# Hidden tension in free and inertially held flashed wafers

A flash heats the front of a wafer while the rest stays cold. The hot skin is compressed because the cold material restrains its expansion. The cold material must carry a balancing tension, and its distribution depends on whether the wafer has time to bend. Let $Q$ be the temperature rise integrated over depth and define

$$S=\frac{Y A Q}{(1-\nu)d}.$$

For a vanishingly thin skin, the stress below it runs from $+4S$ near the front to $-2S$ at the back if the wafer stretches and bends freely. It is $+S$ throughout the cold part if the wafer stretches but stays flat. Both results are derived here, together with the effect of a finite skin and a criterion for inertial holding.

## 1. Premises and conventions

The wafer is a disc of thickness $d$ and radius $R$, with $d\ll R$. Depth $x$ runs from $0$ at the flashed front to $d$ at the back. The height above the midplane is $z=d/2-x$, positive toward the front. Tension is positive.

1. The temperature rise $\theta(x,t)\ge 0$ depends on depth and time, but not on lateral position.
2. The disc is elastic and stress-free before the flash. Young's modulus $Y$, Poisson's ratio $\nu$ and the linear expansion coefficient $A$ are constant.
3. The faces and the rim are free of load, and weight and support forces are left out.
4. Normals to the midplane stay straight and normal. Deflections are small enough for linear plate theory; Section 7 supplies a test.
5. Stresses are evaluated several thicknesses away from the rim, where Saint-Venant's principle allows the rim condition to be imposed on force and moment resultants.

Two moments of the temperature profile enter:

$$Q=\int_0^d\theta\,dx,\qquad h=\frac1Q\int_0^d x\,\theta\,dx .$$

Thus $h$ is the mean depth of the heat. A thin skin means $h/d\to0$.

## 2. Stress in one layer

Let $e$ be the total in-plane strain, equal in all lateral directions. The stress $\sigma$ is then also equal in all lateral directions, and the stress normal to the faces is zero. Each in-plane strain contains the direct elastic part $\sigma/Y$, the Poisson part $-\nu\sigma/Y$ from the other in-plane stress, and the thermal part $A\theta$:

$$e=\frac{1-\nu}{Y}\sigma+A\theta .$$

Solving for stress gives

$$\sigma=M(e-A\theta),\qquad M=\frac{Y}{1-\nu}.\tag{1}$$

The same law holds for a cubic crystal with a (001) face. With elastic in-plane strain $e'$ and normal strain $e_n$, Hooke's law reads

$$\sigma=(C_{11}+C_{12})e'+C_{12}e_n,\qquad 0=2C_{12}e'+C_{11}e_n .$$

Eliminating $e_n$ gives

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.\tag{2}$$

For uniaxial stress along ⟨100⟩, zero lateral stress gives $\nu=C_{12}/(C_{11}+C_{12})$ and $Y=C_{11}-2\nu C_{12}$. Inserting this pair into $Y/(1-\nu)$ reproduces (2), so it is the pair to use in $S$.

## 3. Force and moment

Straight normals make the total strain linear in height:

$$e=\varepsilon+\kappa z .$$

Here $\varepsilon$ is the midplane strain and $\kappa$ the curvature. Positive $\kappa$ stretches the front, which becomes convex. Equation (1) becomes

$$\sigma=M(\varepsilon+\kappa z-A\theta).\tag{3}$$

The force and moment per unit lateral length are

$$N=\int_0^d\sigma\,dx,\qquad m=\int_0^d\sigma z\,dx .$$

The geometric integrals are

$$\int_0^d z\,dx=0,\qquad \int_0^d z^2dx=\frac{d^3}{12}.$$

The thermal moment follows from the definition of $h$:

$$\int_0^d\theta z\,dx=Q\left(\frac d2-h\right)=\frac{Qd}{2}\beta,\qquad \beta=1-\frac{2h}{d}.$$

Inserting these integrals gives

$$N=M(\varepsilon d-AQ),\qquad
m=M\left(\frac{\kappa d^3}{12}-\frac{AQd\beta}{2}\right).\tag{4}$$

Stretching therefore depends on the total heat, while bending also depends on its depth.

## 4. The free wafer

In slow mechanical equilibrium, uniform $\varepsilon$ and $\kappa$ make $N$ and $m$ uniform. Both vanish at the free rim, so both vanish throughout the disc. Equations (4) give

$$\varepsilon_f=\frac{AQ}{d},\qquad \kappa_f=\frac{6AQ\beta}{d^2}.\tag{5}$$

Insert these values into (3), with $z=d/2-x$ and $S=MAQ/d$:

$$\sigma_{\rm free}(x)=S\left[1+3\beta\left(1-\frac{2x}{d}\right)\right]-MA\theta(x).\tag{6}$$

In the cold part, $\theta=0$. For a vanishingly thin skin, $\beta=1$, and therefore

$$\sigma_{\rm free,cold}=S\left(4-\frac{6x}{d}\right).\tag{7}$$

Just below the skin, $x\to0$ and the stress is $+4S$. At the back, $x=d$ and the stress is $-2S$. It changes sign at $x=2d/3$.

The two contributions explain the factor of four. Stretching adds $+S$ at every depth. Bending adds $+3S$ at the front and $-3S$ at the back. Bending relieves the moment, but raises the tension directly beneath the skin.

## 5. The wafer held flat by inertia

Now suppose that the disc has time to stretch but no time to bend. The conditions are $N=0$ and $\kappa=0$. The first part of (4) still gives $\varepsilon=AQ/d$, so (3) becomes

$$\sigma_{\rm held}(x)=S-MA\theta(x).\tag{8}$$

Throughout the cold part, the stress is $+S$. The moment does not vanish:

$$m_{\rm held}=-\frac{MAQd\beta}{2}=-\frac{Sd^2\beta}{2}.$$

This unbalanced moment accelerates the disc toward its bent shape. The flat state is therefore a statement about a limited time, which Section 6 estimates.

### Bounds for a finite skin

Because $0\le h\le d$, the factor $\beta$ lies between $-1$ and $1$. The factor $1-2x/d$ has the same limits. Since $MA\theta\ge0$ for positive $A$, equations (6) and (8) give

$$\sigma_{\rm free}\le4S,\qquad \sigma_{\rm held}\le S .$$

Thus $4S$ and $S$ bound the tension for every non-negative temperature profile under the stated premises. A finite skin lowers the free peak in two ways: it reduces $\beta$, and its thermal tail subtracts stress where the bending tension is high.

## 6. When does inertia hold the wafer?

A model with two coordinates supplies the time scales. The disc may stretch uniformly, with radial displacement $\varepsilon r$, and bend into a shallow bowl. Its deflection, positive toward the back, is

$$w=\frac{\kappa}{2}\left(r^2-\frac{R^2}{2}\right).$$

The constant term keeps the centre of mass at rest. The density is $\rho$, and the kinetic energy of rotating normals is left out. Prescribing these shapes means that the model does not resolve waves entering from the rim.

**Elastic energy.** Two equal in-plane stresses each contribute half of stress times elastic strain. The energy per area is therefore

$$M\int_0^d(\varepsilon+\kappa z-A\theta)^2dx .$$

Completing the squares with the integrals of Section 3 gives, apart from terms independent of $\varepsilon$ and $\kappa$,

$$U=\pi R^2M\left[d(\varepsilon-\varepsilon_f)^2+\frac{d^3}{12}(\kappa-\kappa_f)^2\right].$$

**Kinetic energy.** The required area integrals are

$$\int_0^R r^2\,2\pi r\,dr=\frac{\pi R^4}{2},$$

$$\int_0^R\frac14\left(r^2-\frac{R^2}{2}\right)^2 2\pi r\,dr=\frac{\pi R^6}{48}.$$

Hence

$$T=\frac{\rho d}{2}\left(\frac{\pi R^4}{2}\dot\varepsilon^2+\frac{\pi R^6}{48}\dot\kappa^2\right).$$

Lagrange's equations separate into

$$\ddot\varepsilon+\omega_s^2(\varepsilon-\varepsilon_f)=0,\qquad
\ddot\kappa+\omega_b^2(\kappa-\kappa_f)=0,$$

with

$$\omega_s=\frac2R\sqrt{\frac M\rho},\qquad
\omega_b=\frac d{R^2}\sqrt{\frac{8M}{\rho}},\qquad
\frac{\omega_b}{\omega_s}=\sqrt2\,\frac dR .\tag{9}$$

For $d\ll R$, bending is slower than stretching. Inertia can hold the disc flat while allowing it to stretch when the pulse duration $\tau$ satisfies

$$\frac1{\omega_s}\ll\tau\ll\frac1{\omega_b}.$$

**Response to a pulse.** Let the absorbed power be constant and $h$ fixed during the pulse. The targets $\varepsilon_f$ and $\kappa_f$ then grow in proportion to time. From now on, these symbols denote their values at $t=\tau$. The bending equation is

$$\ddot\kappa+\omega_b^2\kappa=\omega_b^2\kappa_f\frac t\tau .$$

Starting flat and at rest, its solution is

$$\kappa(t)=\kappa_f\left[\frac t\tau-\frac{\sin\omega_bt}{\omega_b\tau}\right].$$

The first term satisfies the driven equation, the second satisfies the undriven equation, and together they give $\kappa(0)=\dot\kappa(0)=0$. The stretching equation has the same form. At the end of the pulse, the completed fractions of stretching and bending are

$$a=1-\frac{\sin\omega_s\tau}{\omega_s\tau},\qquad
b=1-\frac{\sin\omega_b\tau}{\omega_b\tau}.\tag{10}$$

For small $\omega_b\tau$, the sine series gives $b\to(\omega_b\tau)^2/6$. For large arguments, both fractions approach one. Inserting $\varepsilon=a\varepsilon_f$ and $\kappa=b\kappa_f$ into (3) yields

$$\sigma(x)=S\left[a+3b\beta\left(1-\frac{2x}{d}\right)\right]-MA\theta(x).\tag{11}$$

The free result has $a=b=1$. The held result has $a=1$, $b=0$.

## 7. A test for small deflection

A flat disc cannot form a bowl without some in-plane stretching. To estimate the resulting stress, take an isotropic disc with modulus $Y$ and slope $w'=\kappa r$. With radial displacement $u$, the midplane strains are

$$e_r=u'+\frac{\kappa^2r^2}{2},\qquad e_\phi=\frac ur .$$

Eliminating $u$ gives $e_r-(re_\phi)'=\kappa^2r^2/2$. In-plane equilibrium gives $\sigma_\phi=(r\sigma_r)'$. Hooke's law then turns the strain condition into

$$\sigma_r-(r\sigma_\phi)'=\frac{Y\kappa^2r^2}{2},$$

because the terms containing $\nu$ cancel. The solution that is finite at the centre and has $\sigma_r(R)=0$ is

$$\sigma_r=\frac{Y\kappa^2}{16}(R^2-r^2),\qquad
\sigma_\phi=\frac{Y\kappa^2}{16}(R^2-3r^2).$$

The largest magnitude is $Y\kappa^2R^2/8$, reached by the hoop stress at the rim. Its ratio to the linear stress scale is

$$g=\frac{Y\kappa^2R^2}{8S}.\tag{12}$$

Linear theory requires $g\ll1$.

## 8. Peak tension under an exponential skin

For the illustration, use the profile

$$\theta(x)=\frac Qh e^{-x/h},\qquad h\ll d .$$

Its integrals are extended beyond the back face, so that its total is $Q$ and its mean depth is $h$. Since $MAQ=Sd$, equation (11) becomes

$$\frac{\sigma}{S}=a+3b\beta\left(1-\frac{2x}{d}\right)-\frac dh e^{-x/h}.$$

Setting the derivative to zero gives

$$\frac d{h^2}e^{-x_*/h}=\frac{6b\beta}{d},\qquad
x_*=h\ln\frac{d^2}{6b\beta h^2}.\tag{13}$$

The second derivative is negative, so this point is a maximum when it lies inside the wafer. Substitution gives

$$\frac{\sigma_*}{S}=a+3b\beta\left(1-\frac{2x_*}{d}\right)-\frac{6b\beta h}{d}.\tag{14}$$

For $a=b=1$ and $h/d\to0$, both $x_*/d$ and the last term vanish, while $\beta\to1$. The peak therefore approaches $4S$, as found in Section 4.

## 9. Numerical illustration: germanium under one flash

Consider (001) germanium of thickness 0.5 mm that absorbs 6 J/cm² in 0.1 ms. Two discs receive the same pulse: a chip of radius 3 mm and a wafer of radius 50 mm.

The compiled values are $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (Råsander 2015), and $A=$ 5.7 ppm/K at 293 K (Kaye and Laby Online). The model assumes a heat capacity per volume of 1.7 J/(cm³ K), a density of 5 g/cm³ and a mean heat depth of 0.05 mm. All properties are held constant, and no heat leaves during the pulse. The stresses below are therefore results of this model.

**Heat and stress scale.** Energy conservation gives $Q$ as absorbed energy per area divided by heat capacity per volume:

$Q=$ 35.3 K mm.

The surface temperature rise is $Q/h=$ 706 K. Cutting the exponential off at the back changes its total and its mean depth by less than one part in a thousand. Equation (2) gives $M=$ 141 GPa, and hence

$S=$ 56.8 MPa.

The thin-skin limits are:

- free to stretch and bend: 227 MPa below the skin and −114 MPa at the back;
- held flat but free to stretch: 56.8 MPa throughout the cold part.

**Finite skin and finite pulse.** Equations (9) to (14) give the state at the end of the pulse:

| Quantity | Chip | Wafer |
|---|---:|---:|
| Radius (mm) | 3 | 50 |
| $\omega_s\tau$ | 354 | 21.3 |
| $\omega_b\tau$ | 83.5 | 0.301 |
| Stretching fraction $a$ | 0.998 | 0.969 |
| Bending fraction $b$ | 0.988 | 0.0150 |
| Depth of peak tension (mm) | 0.152 | 0.362 |
| Peak tension (MPa) | 82.4 | 53.7 |
| Stress at back (MPa) | −78.1 | 53.0 |
| Deflection test $g$ | 0.030 | 0.0019 |

The chip follows the free solution: its back is compressed. The wafer follows the held solution: its back is in tension. Both values of $g$ are below one tenth.

The chip's peak is less than half of the thin-skin value $4S$, because the assumed heat depth is a finite fraction of the thickness. For this pulse, $4S$ serves as a bound and equation (14) supplies the model's peak.

Toward the back, the chip's stress falls from tension into compression, while the wafer's levels off in tension close to the held thin-skin value. The curves show equation (11) at the end of the pulse for both discs, with thickness 0.5 mm, absorbed energy 6 J/cm² and mean heat depth $h=$ 0.05 mm, beside the two thin-skin limits for the cold part. The depth axis starts at $x=h$, which leaves out the strongly compressed outermost skin.

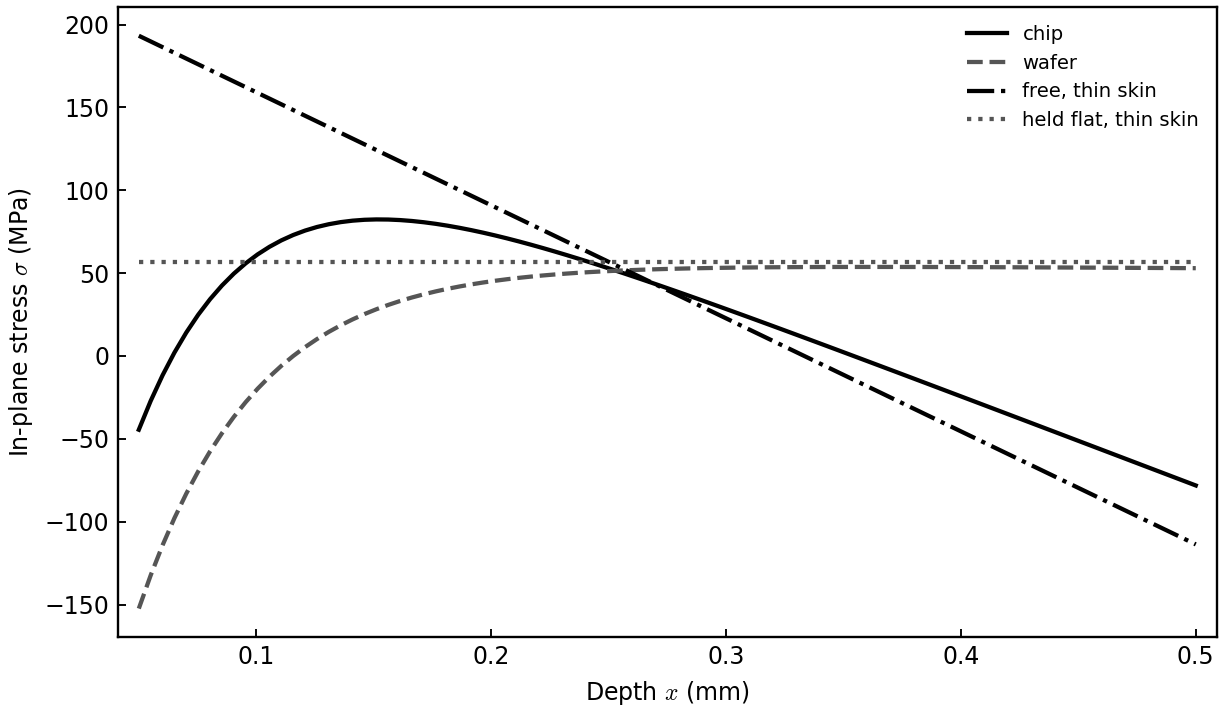

If the wafer were assigned the full free curvature $\kappa_f$, equation (12) would give $g=$ 8.45. This exceeds one, so the linear free solution does not apply to the wafer at that curvature. During the pulse, inertia keeps its curvature small, and the held result $+S$ is the appropriate limit.